Elmore delay of a pixel driving a distributed column line

A pixel amplifier is a source follower whose gate is the floating diffusion. A select transistor connects its source to a column line, and the column readout sits at one end of that line. The problems below find the delay between a voltage step on the floating diffusion and the response at the readout.

Premises and conventions

• All voltages and currents are small changes about the bias point.
• The follower has transconductance gm. Its drain voltage is fixed, and its body effect, channel-length modulation and own capacitances are set to zero.
• The select transistor is on and acts as a constant resistance Rs.
• The column bias is an ideal current source at the readout, so it contributes no change of current.
• The line is uniform, with length L, total resistance Rl and total capacitance Cl to ground. The readout input is a capacitance CL.
• Before t = 0 every change is zero. At t = 0 the gate voltage steps by one unit and then stays there.

Problem 1. The pixel as a source with a resistance

Replace the follower and the select transistor by a voltage source in series with one resistance. Express gm through the bias current I and the overdrive voltage Vov of a square-law transistor.

Solution. Let vg be the change of gate voltage, vs the change of source voltage and i the change of current delivered to the line. The transistor supplies

i = gm (vg − vs), so vs = vg − i/gm.

The select transistor drops a further i Rs. The voltage at the column contact is therefore

v = vg − i R0, with R0 = 1/gm + Rs.

This is a source of voltage vg behind the resistance R0. With i = 0 the contact follows the gate with gain 1.

For a square-law transistor I = β Vov²/2, where β is its gain factor. Differentiation gives

gm = dI/dVov = β Vov = 2I/Vov.

Problem 2. What the Elmore delay measures

Let v(t) be the response of a node to the unit step, with v(0) = 0 and v → 1 at late times, the remaining error 1 − v decaying exponentially. Define the Elmore delay as the mean time of the impulse response h = dv/dt:

T = ∫ t h(t) dt, from 0 to ∞.

Show that T is the area between the final value and the step response. Relate it to the transfer function H(s), and evaluate it for one resistance R charging one capacitance C.

Solution. Since h = −d(1 − v)/dt, integration by parts gives

T = −[t (1 − v)] + ∫ (1 − v) dt.

The bracket vanishes at t = 0 because of the factor t, and at t → ∞ because of the exponential decay. Hence

T = ∫ (1 − v) dt, from 0 to ∞.

The transfer function is H(s) = ∫ h(t) exp(−st) dt. Expanding the exponential to first order in s gives H(s) = 1 − sT + …, so T = −H′(0). If H = 1/D with D(0) = 1, then T = D′(0).

For one resistance and one capacitance, 1 − v = exp(−t/RC), and the area is T = RC. The half-way point v = 1/2 comes at t = RC ln 2, which is 0.693 T. The Elmore delay and the 50 percent delay are thus different quantities.

Problem 3. A chain of resistances and capacitances

A unit step drives a chain of resistances R1, R2, …, Rn. After each resistance Rk a capacitance Ck goes to ground. Find the Elmore delay of the last node without solving for the waveforms.

Solution. At late times no current flows, so every capacitor ends at one unit of voltage. All charge that reaches the capacitors beyond Rk has passed through Rk. That charge, per unit of step voltage, is

Qk = Ck + Ck+1 + … + Cn.

At any moment the voltage still missing at the last node is the sum of the drops along the path:

1 − vn(t) = R1 i1(t) + R2 i2(t) + … + Rn in(t).

Integrate both sides over time. The left side becomes the Elmore delay, and each current becomes its charge:

T = R1 Q1 + R2 Q2 + … + Rn Qn.

For three sections this reads

T = R1 (C1 + C2 + C3) + R2 (C2 + C3) + R3 C3.

The rule is: multiply each resistance on the path by all the capacitance charged through it, then add. The same argument covers side branches. Their capacitors add to the charge through the shared resistances, while their own resistances are not on the path and do not enter.

Problem 4. From the chain to the distributed line

The pixel of Problem 1 drives the end of the line farthest from the readout. Find the Elmore delay at the readout.

Solution. Divide the line into N equal sections. Each has the resistance Rl/N, with half of its capacitance Cl/N placed at either end. Count the sections from the pixel, k = 1, …, N. Beyond the resistance of section k lie N − k whole sections, the second half of section k, and the load. The charge per unit step is

Qk = Cl (N − k + 1/2)/N + CL.

The sum of N − k + 1/2 over all k is N(N − 1)/2 + N/2 = N²/2. The line resistances therefore contribute

(Rl/N) (Q1 + … + QN) = Rl (Cl/2 + CL).

N has dropped out, so the limit N → ∞ of a distributed line has the same value. The source resistance R0 carries the charge of the whole line and of the load, which adds R0 (Cl + CL). The result is

T = (1/gm + Rs)(Cl + CL) + Rl (Cl/2 + CL).

The factor 1/2 belongs to the line's own capacitance: averaged along the line, that capacitance is charged through half of Rl. The load is charged through all of Rl.

Problem 5. Confirmation from the line equations

Derive the transfer function of the distributed line and recover T from it.

Solution. Let r = Rl/L and c = Cl/L, and let y be the distance from the readout. With I now denoting the transformed current towards the readout, the Laplace-transformed line equations are

dV/dy = r I, dI/dy = s c V.

At y = 0 the voltage is Vout and the current is s CL Vout. Write θ = √(s Rl Cl). Solving from y = 0 to y = L gives, at the pixel,

V(L) = Vout [cosh θ + s CL Rl (sinh θ)/θ],
I(L) = Vout [(θ/Rl) sinh θ + s CL cosh θ].

The gate voltage is V(L) + R0 I(L). Dividing it by Vout gives D = 1/H. With the ratios a = R0/Rl and b = CL/Cl, and s = θ²/(Rl Cl),

D = (1 + ab θ²) cosh θ + (a + b) θ sinh θ.

To order θ², cosh θ = 1 + θ²/2 and θ sinh θ = θ². Hence

D = 1 + θ² (1/2 + a + b + ab) + …

Since θ² = s Rl Cl, the coefficient of s is

T = Rl Cl (1/2 + a + b + ab) = R0 (Cl + CL) + Rl (Cl/2 + CL),

in agreement with Problem 4.

Problem 6. A pixel elsewhere in the column

Find the delay for a pixel at distance x from the readout, and show which row is slowest.

Solution. The line beyond the pixel, of length L − x, is a side branch. By Problem 3 its capacitance is charged through R0, while its resistance does not enter. A line element at distance y < x from the readout carries the charge c y + CL. Therefore

T(x) = R0 (Cl + CL) + ∫ r (c y + CL) dy, from 0 to x,
T(x) = R0 (Cl + CL) + r x (c x/2 + CL).

The derivative r (c x + CL) is positive, so the delay grows with distance and the row at x = L is slowest. Setting x = L restores the result of Problem 4. The nearest row, x = 0, is faster by Rl (Cl/2 + CL).

Problem 7. From delay to settling time

For the farthest pixel, find the slowest exponential in the step response and the time at which it has fallen to a fraction ε of the step.

Solution. The decay rates of this line, with a resistance at one end and a capacitance at the other, are the eigenvalues of a self-adjoint Sturm–Liouville problem. They are real, positive and simple. Setting θ = iφ, so that s = −φ²/(Rl Cl), turns D into

D(φ) = (1 − ab φ²) cos φ − (a + b) φ sin φ.

Each positive zero φk gives a decay time τk = Rl Cl/φk². Between 0 and π/2, the quotient

D/cos φ = 1 − ab φ² − (a + b) φ tan φ

falls steadily from 1 to −∞. There is thus one zero φ1 in this interval, and it belongs to the slowest exponential. At π/2 itself D is negative, so all later zeros lie above π/2 and have τk < 4 Rl Cl/π².

The transformed step response is 1/(s D). Its residues give

v(t) = 1 − Σ Ak exp(−t/τk), with Ak = −1/(s dD/ds) at s = −1/τk.

Because s dD/ds = (φ/2) dD/dφ, the amplitude is

Ak = −2/(φk D′(φk)),

where the prime means differentiation with respect to φ. The slowest term reaches ε at

ts = τ1 ln(A1/ε).

Problem 8. A 36 mm column

The column is 36 mm long, and the pixel at its far end is read. Use a model column with these assumed parameters:

• line resistance 0.1 kΩ per mm;
• line capacitance 0.3 pF per mm, including the select transistors attached to it;
• readout capacitance CL = 1 pF;
• follower bias current I = 5 µA and overdrive Vov = 0.2 V;
• select resistance Rs = 2 kΩ.

Find (a) the Elmore delay and its parts, (b) the settling time for a remaining error of 0.1 percent, and (c) the bias current that halves the delay at the same overdrive.

Solution (a). The line totals are Rl = 3.60 kΩ and Cl = 10.8 pF. Problem 1 gives gm = 2I/Vov = 50 µA/V, so 1/gm = 20 kΩ and R0 = 22 kΩ. The parts of the delay are

follower, (1/gm)(Cl + CL): 236 ns
select transistor, Rs (Cl + CL): 23.6 ns
line charging itself, Rl Cl/2: 19.4 ns
line charging the load, Rl CL: 3.60 ns

Their sum is the Elmore delay of the model column:

T = 283 ns.

The follower contributes more than the other three parts together. By Problem 6, the row next to the readout has a delay of 260 ns. The spread between the first and the last row is 23.0 ns.

Solution (b). The ratios are a = 6.11 and b = 0.0926. The first zero of D(φ) is φ1 = 0.3758, which gives τ1 = 275 ns and A1 = 1.027. The slowest term falls to 0.1 percent of the step at

ts = 1909 ns.

Every other exponential has a decay time below 4 Rl Cl/π² = 15.8 ns. A single exponential with time constant T and amplitude 1 would give T ln(1/ε) = 1952 ns. For this column, that shorter calculation gives a longer wait than ts.

Solution (c). Let gm′ be the new transconductance. Setting the delay to T/2 and solving for 1/gm′ gives

1/gm′ = [T/2 − Rs (Cl + CL) − Rl (Cl/2 + CL)]/(Cl + CL) = 8.02 kΩ.

At fixed overdrive I′ = gm′ Vov/2, so the required bias current is 12.5 µA. This is 2.49 times the original current. Halving the delay takes more than twice the current because the select and line parts do not shrink with 1/gm. Those parts add up to 46.6 ns, the limit that T approaches as gm grows without bound. Since I = β Vov²/2, keeping the overdrive fixed also requires β to rise by the same factor as the current.

The total delay first falls almost in step with the follower part, then flattens towards the constant select and line parts; the two contributions are equal at 25.3 µA. The curves show the Elmore delay and its parts against bias current for the farthest pixel of the 36 mm column, with the overdrive held at 0.2 V and all other parameters of the model column unchanged. The vertical lines mark the original current I and the current I′ that halves its delay.

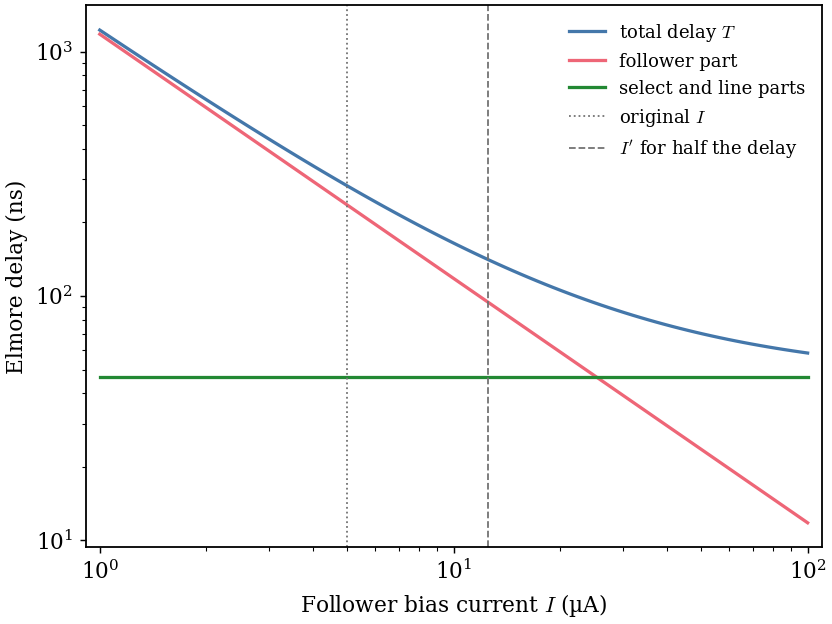

